\section{Ohmic drop of the symmetric p-i-n plasma}

\subsection{Premises and conventions}

An undoped layer occupies $-d<x<d$ between a p$^+$ emitter on the left and an n$^+$ emitter on the right. A steady current density $J>0$ flows in the $+x$ direction, and $q>0$ is the elementary charge. The premises are as follows.
\begin{itemize}
\item The plasma is neutral, $n(x)=p(x)$.
\item Electrons and holes have the same constant mobility $\mu$ and obey the Einstein relation $D=\mu V_T$ with $V_T=kT/q$.
\item The net recombination rate is $n/\tau$ with constant $\tau$.
\item The emitters are ideal: no electron current crosses $x=-d$, and no hole current crosses $x=d$.
\end{itemize}
The two current densities are
\begin{equation}
J_n=q\mu nE+qD\,\frac{dn}{dx},\qquad
J_p=q\mu nE-qD\,\frac{dn}{dx}.
\label{eq:currents}
\end{equation}
Their sum is $J=2q\mu nE$. The diffusion terms cancel, so the whole field is ohmic. With $J_n=J/2+qD\,dn/dx$, the continuity equation $dJ_n/dx=qn/\tau$ becomes $D\,d^2n/dx^2=n/\tau$. The ambipolar diffusion length is therefore $L_a=\sqrt{D\tau}$.

Define $\xi=x/L_a$, $u=d/L_a$ and $n=n_s\nu$ with $n_s=JL_a/(2qD)$. The conditions $J_n(-d)=0$ and $J_p(d)=0$ then give the boundary-value problem
\begin{equation}
\nu''=\nu,\qquad -\nu'(-u)=1,\qquad \nu'(u)=1,
\label{eq:bvp}
\end{equation}
where primes denote derivatives with respect to $\xi$. The drop across the plasma, $V_M=\int_{-d}^{d}E\,dx$, follows from $E=J/(2q\mu n)=V_T/(L_a\nu)$:
\begin{equation}
V_M=V_T\int_{-u}^{u}\frac{d\xi}{\nu(\xi)}.
\label{eq:drop}
\end{equation}

\subsection{Model with two basis functions}

The solutions of $\nu''=\nu$ form a space of dimension two. A basis adapted to the two contacts is
\begin{equation}
\phi_-(\xi)=\frac{\sinh(u-\xi)}{\sinh 2u},\qquad
\phi_+(\xi)=\frac{\sinh(u+\xi)}{\sinh 2u}.
\end{equation}
Each function equals one at its own contact and zero at the other. In $\nu=a\phi_-+b\phi_+$ the coefficients $a$ and $b$ are thus the scaled densities at the left and right contacts. The boundary conditions in Eq.~(\ref{eq:bvp}) become a two-site problem,
\begin{equation}
Y\begin{pmatrix}a\\ b\end{pmatrix}=\begin{pmatrix}1\\ 1\end{pmatrix},\qquad
Y=\frac{1}{\sinh 2u}\begin{pmatrix}\cosh 2u&-1\\ -1&\cosh 2u\end{pmatrix}.
\label{eq:twosite}
\end{equation}
The eigenvectors of $Y$ are $(1,1)^T$ with eigenvalue $\tanh u$ and $(1,-1)^T$ with eigenvalue $\coth u$. The right-hand side is the even eigenvector, so $a=b=\coth u$ and the odd mode has zero amplitude. Adding the basis functions gives
\begin{equation}
\nu(\xi)=\coth u\,\bigl[\phi_-(\xi)+\phi_+(\xi)\bigr]=\frac{\cosh\xi}{\sinh u}.
\label{eq:profile}
\end{equation}
Since $d[\arctan(\sinh\xi)]/d\xi=1/\cosh\xi$, Eq.~(\ref{eq:drop}) yields
\begin{equation}
V_M=\frac{2kT}{q}\,\sinh u\,\arctan(\sinh u).
\label{eq:result}
\end{equation}
The current density has dropped out: the plasma density is proportional to $J$, and so the field does not depend on $J$.

\subsection{Comparison with the general statement}

The general problem admits any twice differentiable density that satisfies Eq.~(\ref{eq:bvp}). Let $w$ be the difference between such a density and the profile in Eq.~(\ref{eq:profile}). Then $w''=w$ and $w'(\pm u)=0$. Multiplication by $w$ and integration by parts give
\begin{equation}
0=\int_{-u}^{u}w(w''-w)\,d\xi=-\int_{-u}^{u}\left(w'^2+w^2\right)d\xi,
\end{equation}
hence $w=0$. The two-function model and the continuum problem have the same solution, and Eq.~(\ref{eq:result}) is exact for every $u>0$ under the stated premises.

A model with a single constant function can match the charge balance but not the profile. Integrating $\nu''=\nu$ over the layer gives $\int_{-u}^{u}\nu\,d\xi=2$, so the constant density is $\nu=1/u$ and its drop is $2V_Tu^2=2d^2/(\mu\tau)$. For the actual profile, the Cauchy--Schwarz inequality states
\begin{equation}
\int_{-u}^{u}\nu\,d\xi\int_{-u}^{u}\frac{d\xi}{\nu}\ge(2u)^2,
\end{equation}
with equality for constant $\nu$ alone. The drop of the constant model is therefore a strict lower bound. An upper bound follows from $\sinh u<e^u/2$ and $\arctan(\sinh u)<\pi/2$. Together,
\begin{equation}
\frac{2kT}{q}\,u^2<V_M<\frac{\pi kT}{2q}\,e^u\qquad(u>0).
\label{eq:bounds}
\end{equation}
Both bounds are also limiting forms. For small $u$, the product of $\sinh u=u+u^3/6+u^5/120+\dots$ and $\arctan(\sinh u)=u-u^3/6+u^5/24-\dots$ has no term in $u^4$:
\begin{equation}
V_M=\frac{2kT}{q}\left[u^2+\frac{u^6}{45}+O(u^8)\right].
\end{equation}
For large $u$, the identity $\arctan s=\pi/2-\arctan(1/s)$ with $s=\sinh u$ gives
\begin{equation}
V_M=\frac{kT}{q}\left[\frac{\pi}{2}e^u-2+O(e^{-u})\right].
\end{equation}

\subsection{Numbers for a model diamond diode}

Take $T=300$~K, an assumed mobility of 1000~cm$^2$/(V\,s) for both carriers and an assumed lifetime of 100~ns. These parameters give $V_T=25.9$~mV and $L_a=16.1$~$\mu$m. Table~\ref{tab:pin} lists three half-widths. The column ``two-site'' comes from solving Eq.~(\ref{eq:twosite}) numerically and integrating Eq.~(\ref{eq:drop}) by quadrature; the column ``closed'' is Eq.~(\ref{eq:result}). The outer voltage columns are the bounds in Eq.~(\ref{eq:bounds}).

The ohmic drop follows its lower bound as long as $d$ is below $L_a$, and it approaches its upper bound once $d$ is several times $L_a$. The figure shows $V_M$ from Eq.~(\ref{eq:result}) and both bounds against the half-width $d$, with $T=300$~K, a mobility of 1000~cm$^2$/(V\,s) and a lifetime of 100~ns held fixed; the vertical line marks $d=L_a$.

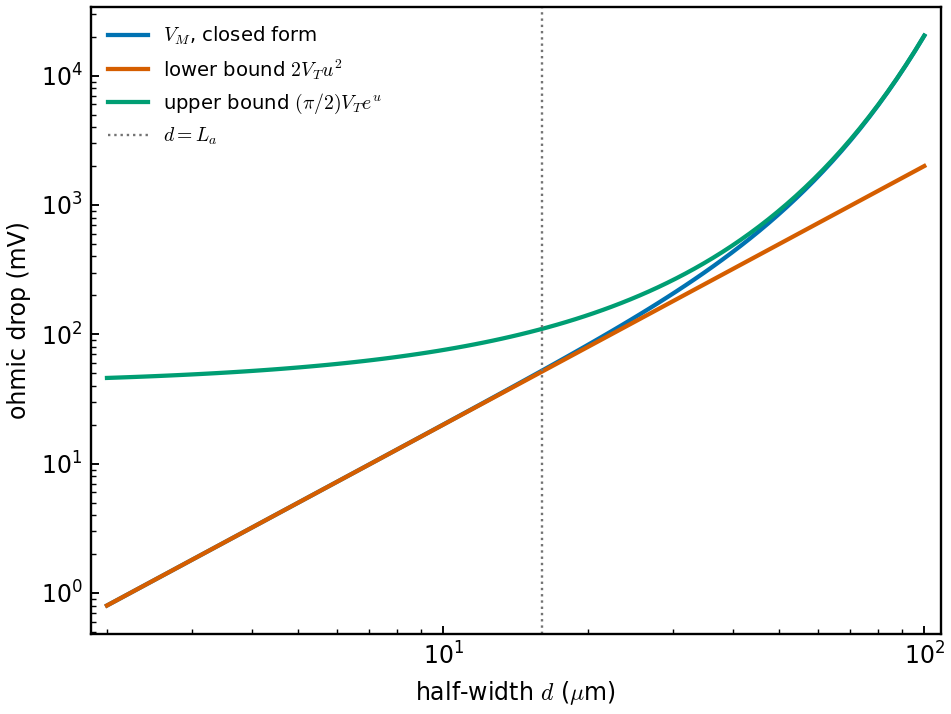

\begin{table}[h]
\centering
\caption{Ohmic drop of the model diode; all voltages in mV.}
\label{tab:pin}
\begin{tabular}{cccccc}
\hline
$d$ ($\mu$m) & $u$ & $2V_Tu^2$ & two-site & closed & $(\pi/2)V_Te^u$\\
\hline
5 & 0.311 & 5.000 & 5.001 & 5.001 & 55.420\\
20 & 1.24 & 80.000 & 83.011 & 83.011 & 140.874\\
80 & 4.98 & 1280.000 & 5829.368 & 5829.368 & 5881.349\\
\hline
\end{tabular}
\end{table}

The neutrality premise can be tested with the field that the model itself produces. Let $\varepsilon$ be the static permittivity and $n_0=n_s/\sinh u$ the density at the midplane. Gauss's law, $q(p-n)=\varepsilon\,dE/dx$, with $E=(V_T/L_a)\sinh u/\cosh\xi$ implies the relative imbalance
\begin{equation}
\frac{|p-n|}{n}=\frac{\lambda^2}{L_a^2}\,\sinh u\,\frac{|\sinh\xi|}{\cosh^3\xi},\qquad
\lambda^2=\frac{\varepsilon kT}{q^2n_0}.
\end{equation}
The last fraction is largest at $\tanh^2\xi=1/3$, where it equals $2/(3\sqrt3)$. This point lies inside the layer of half-width 20~$\mu$m. For diamond the relative static dielectric constant is 5.7 at 300~K (compiled value, Ioffe Institute). At $J=100$~A/cm$^2$ the length $\lambda$ is 25.8~nm, and the largest imbalance is 1.6 parts per million of the local density.